HYBRID METROLOGY: FIN CD FROM SCATTEROMETRY, FIN HEIGHT FROM AFM

1. Statement

Scatterometry fits the fin CD p and the fin height q to one optical data set. An atomic force microscope (AFM) measures q independently with standard error t. The combined least-squares fit has the CD variance

var(p_hyb) = v₀ + g²/(1/s² + 1/t²).   (1)

The three optical quantities are defined as follows.

- v₀ is the variance of the optical CD estimate when q is known.
- s is the standard error of the optical height estimate when p and q are both free and no AFM value is used.
- g = dp̂/dq is the compensation slope: the change of the fitted CD per unit change of an imposed height, with the optical data held fixed.

A standard error is the square root of a variance. Variances and means are taken over repeated measurements of the same fin array.

2. Premises

(a) Linear model. p and q are counted from the values of a reference profile. The vector d holds the N measured signals minus the signals computed for the reference profile. With true values p* and q*,

d = a p* + b q* + ε.   (2)

The column vectors a and b hold the derivatives of the computed signals with respect to p and q. They are constant over the range of p and q considered.

(b) Optical noise. ε has mean zero and a known, positive definite covariance matrix V.

(c) Distinguishable parameters. a and b are linearly independent.

(d) AFM. The reading is m = q* + η. The error η has mean zero and variance t² > 0, and it is uncorrelated with ε. The AFM height and the height in the optical model are the same quantity.

(e) Estimation. The estimates minimise the sum of squared residuals weighted with the inverse covariance.

The noise need not be Gaussian: the derivation uses means and covariances.

3. Abbreviations and their statistics

Define three numbers from the sensitivities and two from the data:

A = aᵀV⁻¹a,  B = aᵀV⁻¹b,  C = bᵀV⁻¹b,
u = aᵀV⁻¹d,  v = bᵀV⁻¹d.   (3)

Means follow from (2) with mean(ε) = 0:

mean(u) = A p* + B q*,  mean(v) = B p* + C q*.   (4)

Covariances follow from cov(ε) = V. For example, cov(u,v) = aᵀV⁻¹ V V⁻¹b = B. In the same way,

var(u) = A,  cov(u,v) = B,  var(v) = C.   (5)

V⁻¹ is positive definite, so A > 0. The Cauchy–Schwarz inequality for the scalar product xᵀV⁻¹y gives B² ≤ AC, with equality for linearly dependent vectors. Premise (c) excludes equality. Hence

S = C − B²/A > 0.   (6)

4. CD at an imposed height

The optical sum of squares is

χ²(p,q) = (d − ap − bq)ᵀ V⁻¹ (d − ap − bq)
        = dᵀV⁻¹d − 2up − 2vq + Ap² + 2Bpq + Cq².   (7)

Hold q fixed and set the derivative with respect to p to zero:

−2u + 2Ap + 2Bq = 0.

The second derivative is positive because A > 0, so the solution is the minimum:

p̂(q) = u/A − (B/A) q.   (8)

Two of the three quantities in (1) can be read off.

- With q known, q in (8) carries no error. The variance is var(u)/A² = 1/A. So v₀ = 1/A.
- With the data fixed, u is fixed. The derivative of (8) is g = −B/A.

Equation (8) becomes

p̂(q) = u/A + g q.   (9)

5. Height from the optical data alone

Complete the square in p in (7). The terms with p are

Ap² − 2(u − Bq)p = A[p − p̂(q)]² − (u − Bq)²/A.

Expand the last term and collect powers of q:

χ² = A[p − p̂(q)]² + S q² − 2(v − Bu/A) q + terms without p and q.

Complete the square in q:

χ² = A[p − p̂(q)]² + S(q − q_opt)² + constant,   (10)
q_opt = (v − Bu/A)/S.   (11)

Both coefficients are positive. The joint optical minimum therefore lies at q = q_opt and p = p_opt = p̂(q_opt).

The mean of q_opt follows from (4):

mean(v − Bu/A) = Bp* + Cq* − Bp* − (B²/A)q* = S q*.

So mean(q_opt) = q*. The variance follows from (5):

var(v − Bu/A) = C − 2B²/A + B²/A = S.

Division by S² gives var(q_opt) = 1/S. This is the stand-alone variance of the height:

s² = 1/S,  1/s² = C − B²/A.   (12)

One more covariance is needed:

cov(u, v − Bu/A) = B − (B/A)A = 0.   (13)

So u/A and q_opt are uncorrelated. The joint optical fit thus splits into two uncorrelated pieces: an intercept u/A with variance v₀, and a height q_opt with variance s².

6. Adding the AFM reading

By premise (d) the two error sources are uncorrelated. The weighted sum of squares for all data is

χ²_hyb = χ²(p,q) + (q − m)²/t².   (14)

The new term does not contain p. For each q the best CD is still p̂(q), and the first square in (10) vanishes there. What remains to be minimised is

(q − q_opt)²/s² + (q − m)²/t².

Setting its derivative to zero gives

q_hyb = (q_opt/s² + m/t²)/(1/s² + 1/t²).   (15)

q_opt depends on ε, and m depends on η, so they are uncorrelated. The variance of (15) is

var(q_hyb) = (1/s² + 1/t²)/(1/s² + 1/t²)² = 1/(1/s² + 1/t²).   (16)

The CD estimate is (9) taken at q_hyb:

p_hyb = u/A + g q_hyb.   (17)

u/A is uncorrelated with q_opt by (13) and with m by premise (d). It is therefore uncorrelated with q_hyb, and the variances add:

var(p_hyb) = var(u/A) + g² var(q_hyb) = v₀ + g²/(1/s² + 1/t²).

This is (1). The estimate is unbiased. From (4), mean(u/A) = p* + (B/A)q* = p* − g q*. The mean of (15) is q*. The mean of (17) is then p* − g q* + g q* = p*.

Subtracting p_opt = u/A + g q_opt from (17) gives the rule for updating an optical result:

p_hyb = p_opt + g (q_hyb − q_opt).   (18)

Equation (18) contains differences of like quantities, so it also holds for absolute CDs and heights.

7. Second route: matrix inversion

The minimum of (14) satisfies the normal equations

A p + B q = u,
B p + (C + 1/t²) q = v + m/t².

Call the matrix on the left M. The right-hand sides have the covariance matrix M as well: (5) supplies A, B and C, and m/t² adds the variance t²/t⁴ = 1/t². The solution then has the covariance M⁻¹ M M⁻¹ = M⁻¹. Its CD element is

var(p_hyb) = (C + 1/t²)/[A(C + 1/t²) − B²].

Insert C = 1/s² + B²/A. The denominator becomes A(1/s² + 1/t²). The numerator becomes 1/s² + 1/t² + B²/A. Division gives

1/A + (B²/A²)/(1/s² + 1/t²),

which is (1) again.

8. Which height error belongs in the formula

Two optical height errors can be formed. With p free, the variance is s² = 1/(C − B²/A). With p known, the same steps with p and q interchanged give s_k² = 1/C. They are related by

1/s² = 1/s_k² − g²/v₀,   (19)

because B²/A = g²A = g²/v₀. For B ≠ 0, s_k is smaller than s. Putting s_k into (1) would then make the second term too small and the predicted CD error too optimistic. The quantity required is s, with the CD free.

9. Size of the gain

For t → ∞ the AFM has no weight, and (1) gives the optical variance

var(p_opt) = v₀ + g²s².   (20)

For t → 0 the height is known, and (1) gives v₀. The removable part of the variance is g²s². Subtract (1) from (20):

gain = g²s² − g²s²t²/(s² + t²) = g²s² · s²/(s² + t²).   (21)

The AFM removes the fraction s²/(s² + t²) of the removable part. At t = s this is one half.

The gain can also be written with the correlation coefficient ρ of p_opt and q_opt. Since p_opt = u/A + g q_opt with uncorrelated terms, cov(p_opt, q_opt) = g s². Hence ρ² = g²s²/(v₀ + g²s²), and (21) divided by (20) gives

var(p_hyb)/var(p_opt) = 1 − ρ² s²/(s² + t²).   (22)

For ρ = 0 there is no gain, however good the AFM is.

Now prescribe a CD variance v_T with v₀ < v_T < v₀ + g²s². Solving (1) for t gives the AFM error that achieves it:

1/t² = g²/(v_T − v₀) − 1/s².   (23)

The upper bound on v_T makes the right-hand side positive. A target at or below v₀ cannot be reached with any t > 0 when g ≠ 0.

10. Imposing the AFM height instead of weighting it

Suppose the optical fit fixes q at m. By (9) the CD is then u/A + g m, with variance

var(p_fix) = v₀ + g²t².   (24)

For g ≠ 0 this exceeds (1), since 1/(1/s² + 1/t²) < t². It is below the optical variance (20) if t < s and above it if t > s. The weighted fit (1) is below both.

11. Effect of an AFM offset

Relax premise (d): let the AFM have a constant offset β, so that mean(m) = q* + β. Keep the weights of (15). The weight of m there is s²/(s² + t²). By (17) the CD acquires the bias

bias(p_hyb) = g β s²/(s² + t²).   (25)

The variance (1) is unchanged, because a constant does not alter it. The mean square CD error is the variance plus the squared bias. For g ≠ 0, the hybrid fit has the smaller mean square error if the squared bias is less than the gain (21):

g²β²s⁴/(s² + t²)² < g²s⁴/(s² + t²),

that is,

β² < s² + t².   (26)

12. Further free profile parameters

Let the optical model also contain free parameters r, such as sidewall angle and oxide thickness. Equation (2) gains a term R r*, where R holds their sensitivities as columns. Assume that a, b and the columns of R are linearly independent, and that the AFM reading does not depend on r.

For a residual e = d − ap − bq, minimise (e − Rr)ᵀV⁻¹(e − Rr) over r. The minimum lies at r = (RᵀV⁻¹R)⁻¹RᵀV⁻¹e. Its value is eᵀPe with

P = V⁻¹ − V⁻¹R(RᵀV⁻¹R)⁻¹RᵀV⁻¹.   (27)

Direct multiplication gives PR = 0 and PVP = P. Now replace V⁻¹ by P in (3).

- The means (4) remain, since PR = 0 removes r*.
- The covariances (5) remain, since aᵀPVPb = aᵀPb, and likewise for the other two.
- A > 0 and S > 0 remain. xᵀPx is a minimum of a non-negative form and vanishes for x in the column space of R. No combination of a and b other than zero lies there.

Sections 4 to 6 used these properties and nothing else about V⁻¹. So (1) holds with further free parameters, provided that v₀, s and g are all evaluated with r free.

13. Numerical illustration: fin CD with AFM height

Model system: a fin array read in six spectral channels. The noise is uncorrelated between channels, with an assumed standard deviation σ = 0.0005 in reflectance. The assumed sensitivities, in reflectance per nm, are:

Channel | a (CD) | b (height)
1 | 0.0020 | 0.0012
2 | 0.0030 | 0.0016
3 | 0.0015 | 0.0010
4 | -0.0010 | -0.0004
5 | -0.0025 | -0.0015
6 | 0.0010 | 0.0003

All results below are those of this model.

Step 1: sums. With V = σ² times the unit matrix, A = Σa²/σ², B = Σab/σ² and C = Σb²/σ²:

A = 94.00 nm⁻²,  B = 52.60 nm⁻²,  C = 30.00 nm⁻².

Step 2: optical quantities.

√v₀ = 1/√A = 0.103 nm
g = −B/A = −0.560
s = 1/√(C − B²/A) = 1.33 nm

The slope is negative: a larger imposed height is compensated by a smaller CD.

Step 3: CD error without AFM. Equation (20) gives √(v₀ + g²s²) = 0.751 nm.

Step 4: CD error with AFM. The AFM standard error is t = 0.5 nm. Equation (1) gives

√var(p_hyb) = 0.281 nm.

The standard error falls by a factor of 2.67. Fixing the height at the AFM value would give 0.298 nm by (24). Wrongly using s_k = 0.183 nm in place of s would predict 0.141 nm.

Step 5: dependence on AFM quality, from (1).

t (nm) | CD standard error (nm)
2.00 | 0.628
1.00 | 0.459
0.50 | 0.281
0.25 | 0.172

For a CD standard error of 0.2 nm, equation (23) requires t = 0.315 nm.

The CD standard error is plotted against the AFM standard error t for the weighted fit (1) and for the fit with the height fixed at the AFM value (24), with the sensitivities and the optical noise of the model held fixed. Both curves approach √v₀ for small t. The weighted fit stays below the optical-only level throughout, whereas fixing the height gives a larger error than using no AFM once t exceeds s = 1.33 nm.

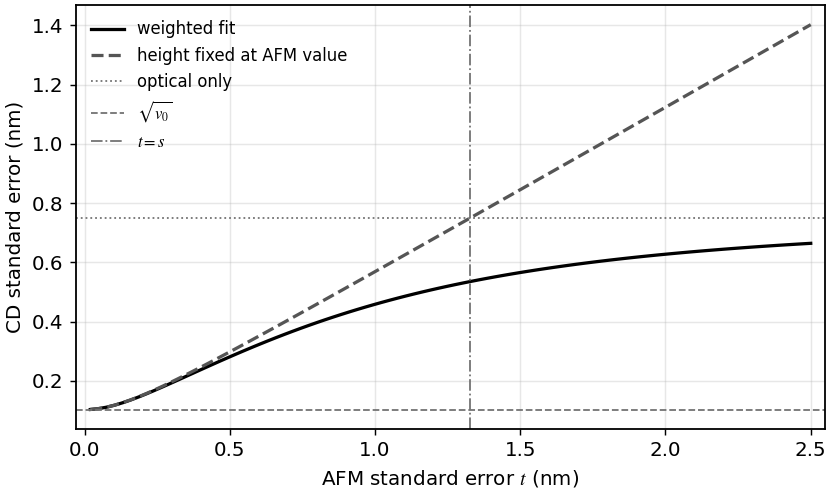

Step 6: updating a reading. Let the optical fit return a CD of 7.2 nm and a height of 51.5 nm, and let the AFM read 50.0 nm. Equation (15) gives the combined height 50.19 nm. Equation (18) gives

p_hyb = 7.94 nm, with standard error 0.281 nm.

Step 7: tolerance to an offset. By (26), with t = 0.5 nm, the hybrid fit has the smaller mean square CD error as long as the AFM offset is below 1.42 nm in magnitude.